\section*{How much heat does a chlorine plasma deliver to a floating wafer when the net current is zero?}

\subsection*{Question}

A polysilicon-coated wafer of diameter $D = 300$ mm and thickness $\ell = 0.8$ mm lies on a chuck held at $T_c = 300$ K. The wafer floats electrically, with no applied bias. It faces a uniform Cl$_2$ plasma whose positive ions are taken to be Cl$_2^+$, of mass $M = 71$ amu. The electron temperature, in energy units, is $T_e = 3$ eV, and the plasma density at the sheath edge is $n_s = 10^{17}\ \mathrm{m^{-3}}$. The remaining data are assumed parameters of a model:
\begin{itemize}
\item the energy released when Cl$_2^+$ and a free electron at rest recombine to Cl$_2$, $E_{iz} = 11.5$ eV;
\item the heat capacity of the wafer per volume, $C = 1.6\ \mathrm{J\,cm^{-3}\,K^{-1}}$, and its thermal conductivity, $\kappa = 100\ \mathrm{W\,m^{-1}\,K^{-1}}$;
\item the heat transfer coefficient from wafer to chuck, $h_1 = 500\ \mathrm{W\,m^{-2}\,K^{-1}}$ with backside gas and $h_2 = 20\ \mathrm{W\,m^{-2}\,K^{-1}}$ without it.
\end{itemize}
I need to find:
\begin{enumerate}
\item[(a)] the ion flux and the voltage across the sheath;
\item[(b)] the heat deposited per ion--electron pair, the heat flux and the total power;
\item[(c)] the steady temperature rise of the wafer, and its temperature $60$ s after ignition if it starts at $T_c$, with and without backside gas;
\item[(d)] the heat flux if $T_e$ rises to $4$ eV at the same $n_s$, and the smallest heat transfer coefficient that then keeps the steady rise within $5$ K.
\end{enumerate}
For (b) I multiplied the ion current by the sheath voltage. But the electron current cancels the ion current, so why is the power not zero? Does each electron bring $\tfrac32 T_e$, or less because the sheath slows it down? And do I need the work function of the polysilicon?

\subsection*{Answer}

The two currents cancel because the charges have opposite signs. The two energy fluxes add, because both particles carry positive kinetic energy into the wafer, and their recombination releases more. Your product of ion current and sheath voltage is one of four terms, all derived below.

\subsubsection*{Premises and conventions}

Let $e$ be the elementary charge and $m$ the electron mass. The temperature $T_e$ is an energy, while the wafer and chuck temperatures are in kelvin. The coordinate $z$ points from the plasma to the wafer. The potential $\phi$ is zero at the sheath edge and $-V_s$ just outside the wafer surface, with $V_s>0$.

\begin{enumerate}
\item The sheath is planar, steady and collisionless, with no ionisation in it. There are no negative ions in the sheath or at its edge, where the electron and ion densities both equal $n_s$.
\item The ions are cold and singly charged, and they enter the sheath at the lowest speed allowed by the Bohm criterion.
\item The electrons are Maxwellian, with the Boltzmann density $n_e = n_s\exp(e\phi/T_e)$. The depletion of this density by absorption at the wafer is left out.
\item Accommodation is full. Every charged particle that reaches the wafer gives up its kinetic energy there, and no electrons or photons are emitted. Each ion leaves as a ground-state Cl$_2$ molecule whose thermal energy is set to zero, so the recombination energy stays in the wafer.
\item The heat source is the flux of charged particles. Etch reactions, recombination of neutral atoms, radiation and heat exchange with the plasma gas are outside the model.
\end{enumerate}

The formulas hold under these premises, and the numbers that rest on the assumed parameters are those of the model.

\subsubsection*{(a) Ion flux and sheath voltage}

An ion that enters the sheath at speed $u_s$ has, at potential $\phi$, a speed $u$ given by $\tfrac12Mu^2 = \tfrac12Mu_s^2 - e\phi$. Conservation of flux, $n_iu = n_su_s$, then gives
\begin{equation}
n_i = n_s\left(1-\frac{2e\phi}{Mu_s^2}\right)^{-1/2}.
\end{equation}
To first order in $\phi$, Poisson's equation near the sheath edge reads
\begin{equation}
\frac{d^2\phi}{dz^2} = \frac{e}{\epsilon_0}(n_e-n_i)
\simeq \frac{e^2n_s}{\epsilon_0}\left(\frac{1}{T_e}-\frac{1}{Mu_s^2}\right)\phi .
\end{equation}
A negative bracket would make the potential oscillate, so a monotonic fall requires $Mu_s^2\ge T_e$. This is the Bohm criterion. Premise 2 takes the equality, which fixes the entry speed and the ion flux:
\begin{equation}
u_B=\sqrt{\frac{T_e}{M}},\qquad \Gamma_i=n_su_B .
\label{eq:bohm}
\end{equation}

The electrons that enter the sheath are distributed in normal velocity as
\begin{equation}
g(v_z)=n_s\sqrt{\frac{m}{2\pi T_e}}\,\exp\left(-\frac{mv_z^2}{2T_e}\right).
\end{equation}
Those with $v_z>v_0=\sqrt{2eV_s/m}$ reach the wafer, and the rest are turned back. The electron flux to the wafer is therefore
\begin{equation}
\Gamma_e=\int_{v_0}^{\infty}v_z\,g(v_z)\,dv_z
=n_s\sqrt{\frac{T_e}{2\pi m}}\,\exp\left(-\frac{eV_s}{T_e}\right).
\label{eq:eflux}
\end{equation}
A floating wafer in a steady state draws no net current, so $\Gamma_e=\Gamma_i\equiv\Gamma$. Equating \eqref{eq:eflux} to the flux in \eqref{eq:bohm} cancels $n_s$ and leaves
\begin{equation}
eV_s=\frac{T_e}{2}\ln\frac{M}{2\pi m}.
\label{eq:float}
\end{equation}

With the data in SI units,
\begin{align}
u_B&=\left(\frac{ 4.807 \times 10^{-19}\ \mathrm{J} }{ 1.179 \times 10^{-25}\ \mathrm{kg} }\right)^{1/2}= 2.02\ \mathrm{km\,s^{-1}},\\
\Gamma&=n_su_B= 2.02 \times 10^{20}\ \mathrm{m^{-2}\,s^{-1}},
\end{align}
which is an ion current density $e\Gamma = 3.23\ \mathrm{mA\,cm^{-2}}$. The mass ratio is $M/m = 1.294 \times 10^{5}$, so that $\tfrac12\ln[M/(2\pi m)] = 4.966$ and
\begin{equation}
V_s= 4.966\times 3\ \mathrm{V}= 14.9\ \mathrm{V}.
\end{equation}
The fraction of the incoming electrons that cross this barrier is $\exp(-eV_s/T_e)=\sqrt{2\pi m/M}$, or $0.697$\,\%.

\subsubsection*{(b) Heat per pair, heat flux and power}

\textbf{The ion.} It enters the sheath with $\tfrac12Mu_B^2=\tfrac12T_e$ and gains $eV_s$ in crossing it. Its kinetic energy at impact is
\begin{equation}
E_i=\tfrac12T_e+eV_s .
\label{eq:ion}
\end{equation}

\textbf{The electron.} The energy delivered per electron is an average over the arriving flux, in which each velocity is weighted by $v_z$. An electron that crosses the barrier arrives with the normal kinetic energy $E_z=\tfrac12mv_z^2-eV_s$, where $v_z$ is its velocity at the sheath edge. Since $dE_z=mv_z\,dv_z$, the integrand of \eqref{eq:eflux} becomes
\begin{equation}
v_z\,g(v_z)\,dv_z=\frac{\Gamma_e}{T_e}\exp\left(-\frac{E_z}{T_e}\right)dE_z,
\qquad E_z\ge0 .
\end{equation}
The barrier reduces $\Gamma_e$ but leaves the shape of this distribution unchanged, and the mean of $E_z$ is $T_e$ for any barrier height. The two velocity components parallel to the wafer are unaffected by the field and by the weighting, so each contributes $\tfrac12T_e$. The mean kinetic energy of an arriving electron is
\begin{equation}
E_e=\int_0^\infty\frac{E_z}{T_e}\exp\left(-\frac{E_z}{T_e}\right)dE_z+2\cdot\frac{T_e}{2}=2T_e .
\label{eq:electron}
\end{equation}
This exceeds the volume average $\tfrac32T_e$ because fast electrons strike the surface more often than slow ones.

\textbf{The recombination.} Let $E_W$ be the work function of the surface. An arriving electron releases $E_W$ as it drops from the vacuum level to the Fermi level. Neutralising an ion takes one electron from the Fermi level to the vacuum level, at a cost $E_W$, and binds it to the ion, with a gain $E_{iz}$. The two events occur at the same rate, so each pair releases
\begin{equation}
E_W+(E_{iz}-E_W)=E_{iz}.
\label{eq:recomb}
\end{equation}
The work function cancels, and you do not need its value.

\textbf{The sum.} Adding \eqref{eq:ion}, \eqref{eq:electron} and \eqref{eq:recomb} and inserting \eqref{eq:float} gives the heat per pair and the heat flux:
\begin{equation}
\boxed{\;E_{\mathrm{pair}}=T_e\left[\frac12\ln\frac{M}{2\pi m}+\frac52\right]+E_{iz},
\qquad q=\Gamma E_{\mathrm{pair}}\;}
\label{eq:pair}
\end{equation}
The flux in $q$ is the ion flux counted once, because $E_{\mathrm{pair}}$ already includes the electron that accompanies each ion.

For Cl$_2^+$ the square bracket equals $7.466$, and
\begin{align}
E_{\mathrm{pair}}&= 7.466\times 3\ \mathrm{eV}+ 11.5\ \mathrm{eV}
= 33.9\ \mathrm{eV}= 5.43 \times 10^{-18}\ \mathrm{J},\\
q&=\left( 2.02 \times 10^{20}\ \mathrm{m^{-2}\,s^{-1}}\right)\left( 5.43 \times 10^{-18}\ \mathrm{J}\right)
= 1.10\ \mathrm{kW\,m^{-2}}.
\end{align}
The wafer area is $A=\pi D^2/4= 0.0707\ \mathrm{m^2}$, so the total power is
\begin{equation}
P=qA= 77.5\ \mathrm{W}.
\end{equation}
The four terms contribute as follows.

\begin{center}
\begin{tabular}{lrrr}
\hline
Term & Energy (eV) & Heat flux (kW\,m$^{-2}$) & Share (\%)\\
\hline
Ion gain in the sheath, $eV_s$ & 14.9 & 0.482 & 44.0\\
Ion entry energy, $T_e/2$ & 1.5 & 0.049 & 4.4\\
Electron, $2T_e$ & 6.0 & 0.194 & 17.7\\
Recombination, $E_{iz}$ & 11.5 & 0.372 & 33.9\\
\hline
Total & 33.9 & 1.097 & 100\\
\hline
\end{tabular}
\end{center}

Your estimate is the first row. It is the largest of the four terms, but it is less than half of the total.

\textbf{Why zero current does not mean zero heat.} Count the energy again, this time as it crosses the sheath edge. Reflected electrons carry back out what they carried in. Each electron that goes on to the wafer has, on average, $2T_e+eV_s$ at the edge, and each ion has $\tfrac12T_e$. Including the recombination energy, the energy flux is
\begin{equation}
q_{\mathrm{edge}}=\Gamma\left[(2T_e+eV_s)+\tfrac12T_e+E_{iz}\right]=q .
\end{equation}
Inside the sheath the electrons lose $\Gamma eV_s$ per unit area and time, and the ions gain the same amount. The vanishing product of net current and voltage thus says that the sheath field does no net work. The field transfers energy from electrons to ions, and the total that enters from the plasma reaches the wafer.

\subsubsection*{(c) Wafer temperature}

Give the wafer a single temperature $T_w$, and let it lose heat through its back face with a constant coefficient $h$ and by no other path. The energy balance per unit area is
\begin{equation}
C\ell\,\frac{dT_w}{dt}=q-h\,(T_w-T_c).
\end{equation}
By \eqref{eq:pair}, $q$ is independent of $T_w$. The solution with $T_w(0)=T_c$ is therefore
\begin{equation}
T_w(t)=T_c+\Delta T_\infty\left[1-\exp\left(-\frac{t}{\tau}\right)\right],
\qquad \Delta T_\infty=\frac{q}{h},\qquad \tau=\frac{C\ell}{h}.
\label{eq:temp}
\end{equation}
The heat capacity per area is $C\ell= 1.28\ \mathrm{kJ\,m^{-2}\,K^{-1}}$, so the wafer starts to warm at $q/(C\ell)= 0.857\ \mathrm{K\,s^{-1}}$ for either value of $h$.

With backside gas,
\begin{equation}
\Delta T_\infty=\frac{ 1.097\ \mathrm{kW\,m^{-2}} }{ 500\ \mathrm{W\,m^{-2}\,K^{-1}} }= 2.19\ \mathrm{K},
\qquad \tau= 2.56\ \mathrm{s}.
\end{equation}
The exposure of $60$ s lasts $23.4$ time constants, and the wafer has settled at $302.2$ K.

Without backside gas,
\begin{equation}
\Delta T_\infty=\frac{ 1.097\ \mathrm{kW\,m^{-2}} }{ 20\ \mathrm{W\,m^{-2}\,K^{-1}} }= 54.8\ \mathrm{K},
\qquad \tau= 64\ \mathrm{s}.
\end{equation}
After $60$ s the wafer is at $333.4$ K and has completed $60.8$\,\% of its rise.

The conductivity provides a check on the use of a single temperature. In the steady state the whole flux $q$ is conducted through the thickness, so by Fourier's law the front face is warmer than the back by $q\ell/\kappa= 8.8$ mK. The ratio of this difference to $\Delta T_\infty$ is $h\ell/\kappa$. It equals $0.40$\,\% with backside gas and is smaller without it.

\subsubsection*{(d) A higher electron temperature}

Write $\gamma$ for the square bracket in \eqref{eq:pair}, which depends on the mass ratio and not on $T_e$. With \eqref{eq:bohm} the heat flux is
\begin{equation}
q=n_s\sqrt{\frac{T_e}{M}}\,\left(\gamma T_e+E_{iz}\right).
\label{eq:scaling}
\end{equation}
It is proportional to $n_s$, while its logarithmic slope with respect to $T_e$ at fixed $n_s$ is
\begin{equation}
\frac{\partial\ln q}{\partial\ln T_e}=\frac12+\frac{\gamma T_e}{\gamma T_e+E_{iz}} .
\end{equation}
The first term comes from the ion flux and the second from the energy per pair. At $T_e= 3$ eV their sum is $1.16$, so a small relative change in $T_e$ moves the heat flux more than the same relative change in $n_s$.

Which of the four terms brings the most heat as $T_e$ changes? The plot shows $q$ and its four parts against $T_e$ for Cl$_2^+$, with $n_s = 10^{17}\ \mathrm{m^{-3}}$ and $E_{iz} = 11.5$ eV held fixed. The recombination part grows only as $T_e^{1/2}$ and the other three as $T_e^{3/2}$, so recombination is the largest term below $T_e = 2.3$ eV, where $eV_s = E_{iz}$, and the ion gain in the sheath is the largest above it.

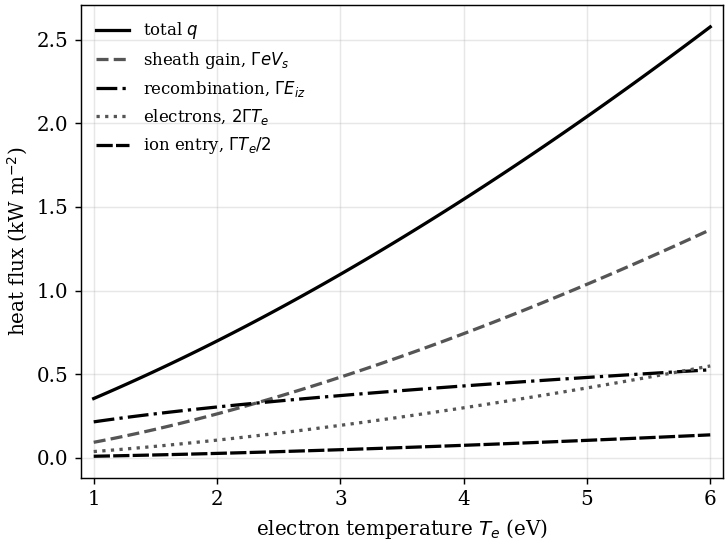

At $T_e= 4$ eV the ion flux is $2.33 \times 10^{20}\ \mathrm{m^{-2}\,s^{-1}}$ and each pair deposits $41.4$ eV. Equation \eqref{eq:scaling} gives
\begin{equation}
q'= 1.55\ \mathrm{kW\,m^{-2}}= 1.41\,q .
\end{equation}
By \eqref{eq:temp}, the steady rise stays within $\Delta T_{\max}= 5$ K if
\begin{equation}
h\ge\frac{q'}{\Delta T_{\max}}
=\frac{ 1.545\ \mathrm{kW\,m^{-2}} }{ 5\ \mathrm{K} }
= 309\ \mathrm{W\,m^{-2}\,K^{-1}}.
\end{equation}
The model wafer meets this limit with backside gas, where its steady rise is $3.09$ K, and exceeds it without the gas, where the rise is $77.3$ K.